# Modal impedance of a layered heat spreader

A heat source on top of a layered stack produces a temperature field that can be split into lateral patterns, each with its own wavenumber $p$. For each pattern the stack acts as one number, the modal impedance $Z(p)$, which is built from the coolant upward. A layer of conductivity $k$ and thickness $t$ turns the impedance $Z_L$ found below it into

$$Z = Z_0\,\frac{Z_L + Z_0\tanh(pt)}{Z_0 + Z_L\tanh(pt)},\qquad Z_0=\frac{1}{kp}.$$

Convection starts the recursion with $Z_L=1/h$, and each interface adds its area resistance. This page derives these rules, sums the modes into the thermal resistance of a source, and applies the result to silicon on a glass interposer on an organic laminate.

## Premises and conventions

The coordinate $z$ points down into the stack, with $z=0$ at the top face. $T(x,y,z)$ is the temperature rise above the coolant. The normal heat flux $q=-k\,\partial T/\partial z$ is positive when heat flows down.

1. All layers share one cross-section $\Omega$ of area $A$, which is bounded and connected and has a piecewise smooth boundary without cusps. The side walls are adiabatic.
2. The state is steady, and no heat is released inside the layers. Each layer has a uniform, isotropic conductivity that does not depend on temperature.
3. The flux $q_{\rm top}(x,y)$ entering the top face is prescribed and square-integrable.
4. An interface has a uniform area resistance $r\ge 0$. The normal flux is continuous across it, and the temperature drops by $r$ times the local normal flux.
5. The bottom face obeys $q=hT$ with a uniform coefficient $h>0$.

Impedances are temperature divided by flux, so they have the unit of an area resistance, m² K/W.

## Step 1: separate the lateral patterns

Let $\nabla_\perp^2=\partial_x^2+\partial_y^2$. The lateral patterns are the solutions of

$$-\nabla_\perp^2\varphi_j=p_j^2\,\varphi_j \ \text{ in } \Omega,\qquad \frac{\partial\varphi_j}{\partial n}=0\ \text{ on the side walls}.$$

By the spectral theorem for this Neumann problem, under premise 1, the $\varphi_j$ can be chosen real, orthogonal and complete. We normalise them as

$$\frac1A\int_\Omega \varphi_i\varphi_j\,dA=\delta_{ij}.$$

The lowest pattern is the constant $\varphi_0=1$ with $p_0=0$. Since $\Omega$ is connected, all others have $p_j>0$.

Define the amplitudes of temperature and flux by

$$\Theta_j(z)=\frac1A\int_\Omega T\varphi_j\,dA,\qquad F_j(z)=-k\frac{d\Theta_j}{dz}.$$

Inside a layer, premise 2 gives $\nabla_\perp^2T+\partial_z^2T=0$. Therefore

$$\frac{d^2\Theta_j}{dz^2}=\frac1A\int_\Omega\varphi_j\,\frac{\partial^2T}{\partial z^2}\,dA=-\frac1A\int_\Omega\varphi_j\nabla_\perp^2T\,dA .$$

Green's second identity moves the Laplacian from $T$ to $\varphi_j$. Its boundary terms vanish because both functions have zero normal derivative on the side walls. Hence

$$\frac{d^2\Theta_j}{dz^2}=-\frac1A\int_\Omega T\,\nabla_\perp^2\varphi_j\,dA=p_j^2\,\Theta_j .$$

The remaining conditions are projected in the same way. Because $r$ and $h$ are uniform, they come out of the integrals:

- at an interface, $F_j$ is continuous and $\Theta_j^{\rm above}-\Theta_j^{\rm below}=rF_j$;
- at the bottom face, $F_j=h\Theta_j$.

No equation couples two different patterns. Each can be treated alone, so the index $j$ is dropped until the modes are summed. At any plane, the modal impedance looking down is

$$Z=\frac{\Theta}{F}.$$

## Step 2: cross one layer

Let $\zeta$ run from $0$ at the top of the layer to $t$ at its bottom. Call the amplitudes at the bottom $\Theta_b$ and $F_b$. For $p>0$ the solution is

$$\Theta(\zeta)=\Theta_b\cosh[p(t-\zeta)]+Z_0F_b\sinh[p(t-\zeta)].$$

To verify it, note that two derivatives of either hyperbolic function return $p^2$ times that function, so the differential equation holds. At $\zeta=t$ the expression equals $\Theta_b$. Its flux is

$$F(\zeta)=-k\frac{d\Theta}{d\zeta}=kp\,\Theta_b\sinh[p(t-\zeta)]+kp\,Z_0F_b\cosh[p(t-\zeta)].$$

Since $kpZ_0=1$, this equals $F_b$ at $\zeta=t$. A linear second-order equation has one solution for given value and slope at a point, so this is the solution.

At the top of the layer, $\zeta=0$, it gives

$$\Theta_t=\Theta_b\cosh(pt)+Z_0F_b\sinh(pt),$$

$$F_t=\frac{\Theta_b}{Z_0}\sinh(pt)+F_b\cosh(pt).$$

The part of the stack below the layer enters through $\Theta_b=Z_LF_b$. Insert this and divide:

$$Z=\frac{\Theta_t}{F_t}=\frac{Z_L\cosh(pt)+Z_0\sinh(pt)}{(Z_L/Z_0)\sinh(pt)+\cosh(pt)}.$$

Dividing numerator and denominator by $\cosh(pt)$ and then multiplying both by $Z_0$ yields

$$\boxed{Z = Z_0\,\frac{Z_L + Z_0\tanh(pt)}{Z_0 + Z_L\tanh(pt)}}$$

The division is legitimate. With $Z_L>0$, the flux $F_t=F_b[\cosh(pt)+(Z_L/Z_0)\sinh(pt)]$ is nonzero whenever $F_b$ is nonzero. If $F_b=0$, then $\Theta_b=0$ too, and the pattern is absent from the layer. The formula also shows that a positive $Z_L$ produces a positive $Z$, so the argument carries over to the next layer.

## Step 3: start, interfaces and the uniform mode

**Start.** At the bottom face $F=h\Theta$, so the first load is $Z_L=1/h$ for every $p$.

**Interface.** Dividing $\Theta^{\rm above}=\Theta^{\rm below}+rF$ by the continuous flux $F$ gives

$$Z^{\rm above}=Z^{\rm below}+r.$$

**Uniform mode.** For $p=0$ the equation is $d^2\Theta/d\zeta^2=0$. The flux is constant through the layer and the temperature amplitude is linear, so

$$Z=Z_L+\frac tk .$$

This is also the limit of the boxed formula. Write that formula as

$$Z=\frac{Z_L+\tanh(pt)/(kp)}{1+kp\,Z_L\tanh(pt)} .$$

As $p\to0$, the fraction $\tanh(pt)/(kp)$ tends to $t/k$, and the second term of the denominator tends to zero.

The working order for one value of $p$ is therefore:

1. Set $Z=1/h$.
2. Transform $Z$ through the lowest layer.
3. Add the area resistance of the interface above that layer.
4. Repeat steps 2 and 3 up to the top face.

## Step 4: two consequences of the recursion

**Splitting a layer changes nothing.** Let $\rho=Z_L/Z_0$. Cross a lower slice with $\tau_b=\tanh(pt_b)$ and then an upper slice of the same material with $\tau_a=\tanh(pt_a)$. The first crossing gives $(\rho+\tau_b)/(1+\rho\tau_b)$, and the second gives

$$\frac{Z}{Z_0}=\frac{\rho+\tau_b+\tau_a(1+\rho\tau_b)}{1+\rho\tau_b+\tau_a(\rho+\tau_b)}=\frac{\rho+\tau}{1+\rho\tau},\qquad \tau=\frac{\tau_a+\tau_b}{1+\tau_a\tau_b}.$$

The addition theorem identifies $\tau$ as $\tanh[p(t_a+t_b)]$. The two slices act as one layer of their combined thickness.

**The top layer bounds the impedance.** Differentiating the boxed formula with respect to the load gives

$$\frac{\partial Z}{\partial Z_L}=\frac{Z_0^2\,[1-\tanh^2(pt)]}{[Z_0+Z_L\tanh(pt)]^2}>0 .$$

Thus $Z$ rises with $Z_L$ from its value at $Z_L=0$ to its limit for $Z_L\to\infty$:

$$Z_0\tanh(pt)<Z<Z_0\coth(pt).$$

Both bounds approach $Z_0$ in ratio as $pt\to\infty$. A pattern that is fine compared with the top layer's thickness therefore has an impedance set by that layer's conductivity, whatever positive load lies below.

## Step 5: sum the modes for a source

Let a power $Q$ enter uniformly through a part of the top face with area $A_s$, while the rest of that face is adiabatic. Denote the average of a function over the source by $\langle\cdot\rangle_s$. The flux amplitudes are

$$F_j(0)=\frac1A\int_{A_s}\frac{Q}{A_s}\,\varphi_j\,dA=\frac QA\,\langle\varphi_j\rangle_s .$$

The recursion converts them into top-face temperature amplitudes $Z(p_j)F_j(0)$. The top-face temperature is therefore

$$T(x,y,0)=\frac QA\sum_jZ(p_j)\,\langle\varphi_j\rangle_s\,\varphi_j(x,y).$$

Averaging over the source and dividing by $Q$ gives the resistance from the mean source temperature to the coolant:

$$R=\frac1A\sum_jZ(p_j)\,\langle\varphi_j\rangle_s^2 .$$

The term $j=0$ has $\langle\varphi_0\rangle_s=1$. It is the one-dimensional resistance $R_{1D}=Z(0)/A$ of a uniformly heated stack. The other terms are nonnegative, and their sum is the spreading resistance $R_{\rm sp}$.

The squared averages obey a sum rule. Parseval's theorem for the function that is 1 on the source and 0 elsewhere gives $\sum_j\langle\varphi_j\rangle_s^2=A/A_s$. This checks the source coefficients independently of the layers.

## Illustration: silicon, glass interposer, organic laminate

### The model stack

The cross-section is a rectangle of length $L$ = 20 mm and depth $D$ = 20 mm. A stripe of width $w$ = 2 mm, centred in $x$ and running over the full depth, delivers $Q$ = 5 W into the top of the silicon. Heat leaves through the underside of the laminate.

| Element, from top to bottom | Thickness | Property |
|---|---|---|
| Silicon | $t_s$ = 200 µm | $k_s$ = 130 W/(m K), compiled value, Ioffe Institute, temperature not stated |
| Silicon–glass bond | – | $r_{sg}$ = 10 mm² K/W, assumed |
| Glass interposer | $t_g$ = 300 µm | $k_g$ = 1.1 W/(m K), assumed |
| Glass–laminate bond | – | $r_{gl}$ = 20 mm² K/W, assumed |
| Organic laminate | $t_l$ = 1 mm | $k_l$ = 0.5 W/(m K), assumed |
| Convection | – | $h$ = 1000 W/(m² K), assumed |

The laminate is treated as a homogeneous isotropic layer, as premise 2 requires. The results below belong to this model stack.

### The modes that the stripe excites

Put $x=0$ at the centre. Patterns that vary along $y$ average to zero over the full depth, and patterns odd in $x$ average to zero over the stripe. Besides the constant, this leaves

$$\varphi_n=\sqrt2\cos\frac{2\pi nx}{L},\qquad p_n=\frac{2\pi n}{L},\qquad n=1,2,\dots$$

Their slope vanishes at $x=\pm L/2$, as the adiabatic walls demand. The source average is

$$\langle\varphi_n\rangle_s=\frac{\sqrt2}{w}\int_{-w/2}^{w/2}\cos\frac{2\pi nx}{L}\,dx=\sqrt2\,\frac{\sin(n\theta)}{n\theta},\qquad \theta=\frac{\pi w}{L}.$$

With $A=LD$ the resistance becomes

$$R=\frac{1}{LD}\left[Z(0)+2\sum_{n=1}^{\infty}\left(\frac{\sin n\theta}{n\theta}\right)^2Z(p_n)\right].$$

### Running the recursion

For the uniform mode all contributions add:

$$Z(0)=\frac1h+\frac{t_l}{k_l}+r_{gl}+\frac{t_g}{k_g}+r_{sg}+\frac{t_s}{k_s}.$$

The table lists the impedance looking down from the top face of each layer, in mm² K/W.

| $n$ | $p_n$ in 1/mm | Laminate | Glass | Silicon |
|---|---|---|---|---|
| 0 | 0 | 3000 | 3290 | 3300 |
| 1 | 0.314 | 2800 | 2830 | 343 |
| 2 | 0.628 | 2360 | 2030 | 93.5 |
| 5 | 1.57 | 1260 | 778 | 15.8 |

For $n=1$ the silicon lowers the impedance sharply. The cause is the denominator $1+(Z_L/Z_0)\tanh(p_1t_s)$, which equals 8.29 here, with $Z_L$ taken just above the silicon–glass bond. The second term in it comes from heat that the silicon carries sideways.

Step 4 bounds the impedance by the top layer alone; the plot compares these bounds with the full recursion at the top of the silicon, for continuous $p$ and with all layers, bonds and the convection as in the table of the model stack. At small $p$ the impedance levels off between widely separated bounds, and as $p$ grows it first approaches the upper one. Beyond $p=1/t_s$ = 5.0 1/mm the bounds themselves draw together, and the silicon alone sets the impedance.

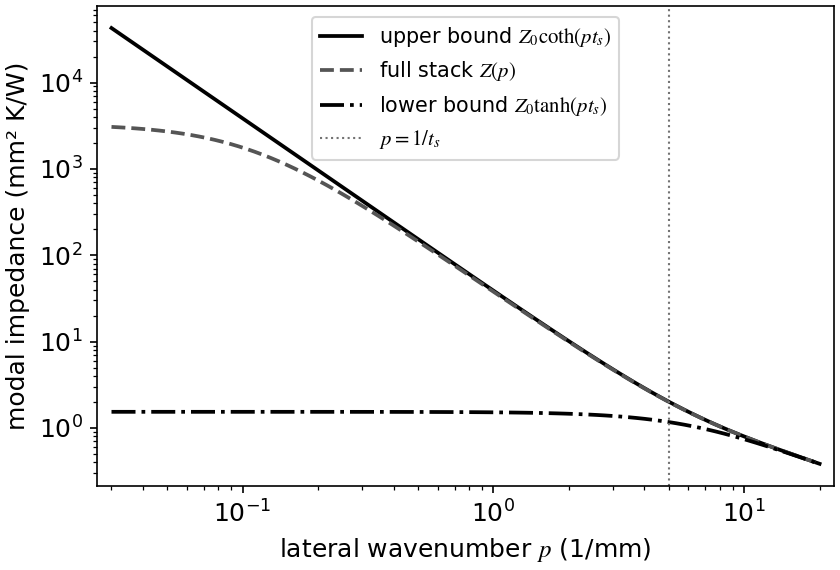

As a check on this mode, the six boundary and interface conditions of the three layers were solved together for their six hyperbolic coefficients. This gives 343 mm² K/W at the top of the silicon, in agreement with the recursion.

### Truncating the sum

The sum is cut after $N$ = 30 terms. The omitted part is bounded with three inequalities:

- $\sin^2(n\theta)\le1$;
- $Z(p_n)<\coth(p_Nt_s)/(k_sp_n)$ for $n>N$, from the upper bound in Step 4 and the decrease of $\coth$;
- $\sum_{n>N}n^{-3}<\int_N^\infty u^{-3}\,du=1/(2N^2)$.

Together they give

$$0<R-R_N<\frac{2}{LD}\,\frac{L^2}{\pi^2w^2}\,\frac{L\coth(p_Nt_s)}{2\pi k_s}\,\frac{1}{2N^2}=\frac{L^2\coth(p_Nt_s)}{2\pi^3w^2k_sD\,N^2}.$$

The bound is 7.2 × 10⁻⁴ K/W, less than a thousandth of the computed spreading resistance.

### Result

| Quantity | Value |
|---|---|
| One-dimensional part $R_{1D}$ | 8.26 K/W |
| Spreading part $R_{\rm sp}$ | 2.35 K/W |
| Total $R$ | 10.6 K/W |
| Mean source temperature above coolant, $QR$ | 53.1 K |

In this model, the stripe's mean temperature lies 53.1 K above the coolant at 5 W. Of this rise, 11.8 K comes from the uneven heating of the top face, and the rest is the rise that the same power would cause if spread uniformly over that face.